AVERAGED PROPAGATOR AND DIFFUSIVE DIFFRACTION IN CLOSED PORES

1. Conventions and result

Spins diffuse with constant coefficient D in a closed pore Ω. The walls reflect them and do not relax them. Their normalised density is uniform, ρ = 1/V, where V is the measure of Ω.

Sequence: gradient pulse of strength G along x and duration δ, inversion of the accumulated phase, an identical second pulse. Δ is the time from the first pulse to the second.

Wave number: k = γGδ, an angular quantity (radians per length). The reciprocal-space vector in cycles per length is q = k/2π.

Narrow pulses: δ → 0 at fixed k. Each spin stands still while a pulse acts.

Echo: E(k,Δ) is the echo amplitude divided by its value at k = 0. Relaxation that is uniform over the pore multiplies both amplitudes by the same factor and cancels.

Form factor: S(k) = (1/V) ∫_Ω exp(ikx) dr, the Fourier transform of ρ.

Pores and gradient directions:
• slab of width a, gradient normal to the walls;
• cylinder of radius R, gradient normal to the axis;
• sphere of radius R, any gradient direction.

In the slab the motion along x is independent of the motion parallel to the walls. In the cylinder the motion in the cross-section is independent of the motion along the axis. The phase depends on x alone, so Ω may be taken as an interval, a disc and a ball respectively. V is then a length, an area and a volume. The origin is the centre of Ω.

To be shown:

(1) E(k,Δ) = ∫ P̄(Z,Δ) exp(ikZ) dZ, with P̄ the averaged propagator, the probability density of the displacement Z along x in time Δ.

(2) For Δ → ∞, E = |S(k)|², which is
    slab: [sin(ka/2)/(ka/2)]²
    cylinder: [2J₁(kR)/(kR)]²
    sphere: [3j₁(kR)/(kR)]², with j₁(u) = sin u/u² − cos u/u.

Values at k = 0 are the limits, all equal to 1.

2. Route A: trajectories, eigenfunctions, projection

A1. Phase of one spin.
A spin at x during the first pulse gains the phase kx. Inversion turns it into −kx. At x′ during the second pulse the spin gains kx′. Net phase: k(x′ − x) = kZ.

A2. Average over spins.
Let P(r′,r,Δ) be the probability density of being at r′ a time Δ after a start at r. Averaging exp(ikZ) over starts and ends gives

E = (1/V) ∫∫ P(r′,r,Δ) exp[ik(x′ − x)] dr dr′.

Collect all pairs of points with the same x′ − x:

P̄(Z,Δ) = (1/V) ∫∫ P(r′,r,Δ) δ_D(x′ − x − Z) dr dr′,

where δ_D is the Dirac delta. Multiplying by exp(ikZ) and integrating over Z restores the double integral. This is (1).

A3. Spectral form of P.
P obeys ∂P/∂t = D∇′²P with zero normal derivative at the wall and P = δ_D(r′ − r) at t = 0. For a bounded, connected Ω with a Lipschitz boundary, −∇² with this wall condition has a complete orthonormal set of real eigenfunctions uₙ, with eigenvalues 0 = λ₀ < λ₁ ≤ λ₂ ≤ … Hence

P(r′,r,t) = Σₙ uₙ(r′) uₙ(r) exp(−λₙDt).

Each term obeys the equation and the wall condition. Completeness gives the initial condition.

Insert this in E. The two space integrals of each term are complex conjugates:

(3) E(k,Δ) = Σₙ |cₙ|² exp(−λₙDΔ), cₙ = V^(−1/2) ∫ uₙ exp(ikx) dr.

The lowest eigenfunction is u₀ = V^(−1/2), so c₀ = S(k). Parseval's theorem applied to V^(−1/2) exp(ikx), whose squared norm is 1, gives Σₙ|cₙ|² = 1. The terms with n ≥ 1 therefore satisfy

(4) 0 ≤ E − |S|² ≤ (1 − |S|²) exp(−λ₁DΔ).

Since λ₁ > 0, E → |S|² for Δ → ∞.

Slab at finite Δ. Measure x from one wall: uₙ = (2/a)^(1/2) cos(nπx/a) for n ≥ 1, λₙ = (nπ/a)². Direct integration gives

∫₀ᵃ cos(nπx/a) exp(ikx) dx = ik[(−1)ⁿ exp(ika) − 1] / [(nπ/a)² − k²].

With s = ka,

E = [sin(s/2)/(s/2)]² + 4s² Σ_{n≥1} [1 − (−1)ⁿ cos s]/(n²π² − s²)² · exp(−n²π²DΔ/a²).

At s = nπ the corresponding term takes its limit.

A4. Form factors by projection.
Let p(x) be ρ integrated over the coordinates normal to x. Each pore is symmetric in x, so S = ∫ p(x) cos(kx) dx. Put u = kR.

Slab: p = 1/a for |x| < a/2.
S = (1/a) ∫ cos(kx) dx = sin(ka/2)/(ka/2).

Disc: the chord at x has length 2(R² − x²)^(1/2), so p = 2(R² − x²)^(1/2)/(πR²). With x = R cos θ,

S = (2/π) ∫₀^π sin²θ cos(u cos θ) dθ.

Expand the cosine in powers of u. Let Iₙ = ∫₀^π cos²ⁿθ dθ = π(2n)!/(4ⁿ n!²). Since Iₙ₊₁ = Iₙ(2n + 1)/(2n + 2),

∫₀^π sin²θ cos²ⁿθ dθ = Iₙ − Iₙ₊₁ = Iₙ/(2n + 2).

The factors (2n)! cancel:

S = Σ_{n≥0} (−1)ⁿ (u/2)²ⁿ / [n!(n + 1)!] = 2J₁(u)/u,

by the power series of J₁.

Ball: the section at x has area π(R² − x²), so p = 3(R² − x²)/(4R³). With x = Rt,

S = (3/4) ∫₋₁¹ (1 − t²) cos(ut) dt.

Integrate by parts. The boundary term vanishes:

∫₋₁¹ (1 − t²) cos(ut) dt = (2/u) ∫₋₁¹ t sin(ut) dt = 4(sin u − u cos u)/u³.

Thus S = 3(sin u − u cos u)/u³ = 3j₁(u)/u.

Squaring the three values of S gives (2).

A5. Displacement picture.
|S|² is the mean of exp[ik(X′ − X)] for two independent positions, each with density p. The long-time averaged propagator is therefore the autocorrelation of p:

P̄(Z,∞) = ∫ p(x) p(x + Z) dx.

For the slab this is the triangle (a − |Z|)/a² for |Z| < a. Its Fourier transform is [sin(ka/2)/(ka/2)]², as found above.

3. Route B: magnetisation field, energy decay, surface integrals

B1. Field equation.
Let m(r,t) be the complex transverse magnetisation density divided by the total magnetisation, with uniform relaxation factored out. Just after the first pulse and the inversion,

m(r,0) = exp(−ikx)/V.

Between the pulses there is no gradient, and the Bloch–Torrey equation reduces to

∂m/∂t = D∇²m, with n·∇m = 0 at the wall,

where n is the outward unit normal. The second pulse multiplies m by exp(ikx). The coil records the integral:

(5) E(k,Δ) = ∫_Ω m(r,Δ) exp(ikx) dr.

B2. The Fourier relation.
The field equation is linear. Let K(r′,r,t) be its solution for a unit point source at r. Then

m(r′,Δ) = (1/V) ∫ K(r′,r,Δ) exp(−ikx) dr.

Put this in (5): the exponent is ik(x′ − x). By the maximum principle K ≥ 0. By zero wall flux its integral over r′ stays 1. K is thus the probability density of the end point, and K/V is the joint density of start and end. The density of Z = x′ − x under K/V is P̄(Z,Δ), and (5) becomes (1).

B3. What is conserved.
Integrate the field equation over Ω. The divergence theorem and the wall condition give

d/dt ∫ m dr = D ∮ n·∇m dA = 0.

So ∫ m dr keeps its initial value S*, the complex conjugate of S. The spatial mean of m is S*/V at all times.

B4. What decays.
Write m = S*/V + w. Then w has zero mean and obeys the same equation and wall condition. Multiply by w*, integrate, and take twice the real part:

d/dt ∫ |w|² dr = −2D ∫ |∇w|² dr.

Poincaré's inequality for zero-mean functions on a bounded, connected Lipschitz domain supplies κ > 0 with

∫ |∇w|² dr ≥ κ ∫ |w|² dr.

Hence ∫|w(Δ)|² dr ≤ exp(−2κDΔ) ∫|w(0)|² dr. The initial value is

∫ |w(0)|² dr = (1/V²) ∫ |exp(−ikx) − S*|² dr = (1 − |S|²)/V.

B5. The echo.
Insert m = S*/V + w in (5). The constant part gives S*S = |S|². In the rest, exp(ikx) may be replaced by exp(ikx) − S, because w has zero mean:

E − |S|² = ∫ w(r,Δ) [exp(ikx) − S] dr.

The bracket has squared norm V(1 − |S|²). The Cauchy–Schwarz inequality gives

(6) |E − |S|²| ≤ (1 − |S|²) exp(−κDΔ).

The right side tends to zero for Δ → ∞, so E → |S|².

For a convex Ω of diameter d the Payne–Weinberger theorem permits κ = π²/d². Interval, disc and ball are convex, with d = a, 2R and 2R.

B6. Form factors from the wall alone.
For k ≠ 0, exp(ikx) is the divergence of the vector field exp(ikx)/(ik) directed along x. The divergence theorem turns S into a wall integral:

(7) S = [1/(ikV)] ∮ nₓ exp(ikx) dA.

Slab: the wall consists of the points x = ±a/2 with nₓ = ±1, and V = a.
S = [exp(ika/2) − exp(−ika/2)]/(ika) = sin(ka/2)/(ka/2).

Disc: x = R cos φ, nₓ = cos φ, dA = R dφ, V = πR². Bessel's integral reads

∫₀^{2π} cos φ exp(iu cos φ) dφ = 2πi J₁(u).

S = R · 2πi J₁(u)/(ikπR²) = 2J₁(u)/u.

Ball: put t = cos θ. Then x = Rt, nₓ = t, dA = 2πR² dt after integration over azimuth, V = 4πR³/3. The odd part of the integrand, t cos(ut), integrates to zero:

∫₋₁¹ t exp(iut) dt = i ∫₋₁¹ t sin(ut) dt = 2i j₁(u).

S = 2πR² · 2i j₁(u) · 3/(4πR³ik) = 3j₁(u)/u.

With E → |S|² this gives (2) again.

4. Diffraction minima in a model capillary

Model of water in a silica capillary: a cylindrical bore of diameter 20 µm, an assumed D of 2 × 10⁻⁹ m²/s and an assumed proton γ of 2.7 × 10⁸ rad/(s T). The gradient is normal to the axis.

The long-time echo vanishes where J₁(kR) = 0 with kR > 0. The first such zero is kR = 3.832, so

k = 0.383 rad/µm.

The required pulse area is Gδ = k/γ = 0.00142 T s/m. In the narrow-pulse limit this product fixes k; G and δ do not enter separately.

First zeros for three pores of the same width, a = 2R = 20 µm:

slab, ka = 2π: k = 0.314 rad/µm
cylinder, J₁(kR) = 0: k = 0.383 rad/µm
sphere, tan(kR) = kR: k = 0.449 rad/µm

Next maximum for the cylinder. Since d(J₁(u)/u)/du = −J₂(u)/u, it lies at the first positive zero of J₂, kR = 5.136. There E = 0.0175.

Approach to the limit. For Δ = 300 ms, (6) with κ = π²/(2R)² bounds |E − |S|²| by 3.7 × 10⁻⁷. This is less than one thousandth of E at that maximum.

Small k. Expanding the three results to order k² gives

slab: E = 1 − k²a²/12
cylinder: E = 1 − k²R²/4
sphere: E = 1 − k²R²/5

The coefficient of −k² is the variance of x in the pore. It equals half the mean square displacement, because the start and end positions are independent.

The first minimum moves to larger k from slab to cylinder to sphere. The curves show the long-time echo E = |S(k)|² on a logarithmic scale for the three pores of equal width, a = 2R = 20 µm. Beyond its minimum each echo rises to a weaker maximum, which is highest for the slab and lowest for the sphere.

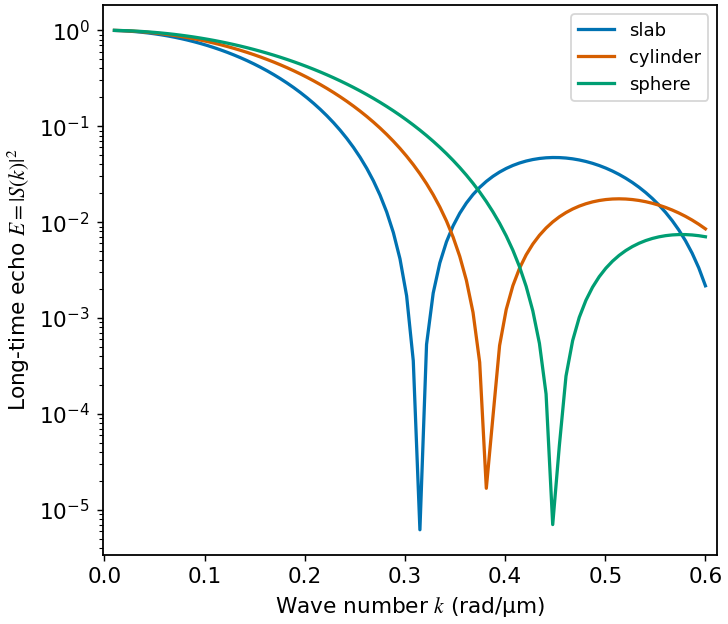

5. What each route assumes

Shared premises
• Narrow pulses: x is fixed during each pulse.
• Uniform gradient, constant D, uniform spin density.
• Reflecting walls without surface relaxation; relaxation in the liquid uniform.
• Ω bounded and connected, with a Lipschitz boundary. For slab and cylinder this refers to the interval and the disc.
• The gradient directions of section 1 for the explicit formulas.
• For a sample of many pores: isolated pores of equal shape, size and orientation. Shifting a pore by x₀ multiplies S by exp(ikx₀), which drops out of |S|², so the pores may lie anywhere.

Route A in addition
• Each spin follows a diffusion trajectory with transition density P.
• The reflecting Laplacian has a discrete spectrum and a complete set of eigenfunctions.
• The form factors use the projected density p(x) and its symmetry about the centre.
• Gain: the full time dependence (3), and the sign E ≥ |S|².

Route B in addition
• The magnetisation is a field that obeys the Bloch–Torrey equation.
• Poincaré's inequality holds with κ > 0. Connectedness enters here: on two separate pieces a function that is constant on each can have zero mean and zero gradient without vanishing.
• The form factors use the divergence theorem, hence the wall alone.
• The rate π²D/d² needs a convex Ω; the limit itself does not.
• Gain: the bound (6) without any eigenfunction.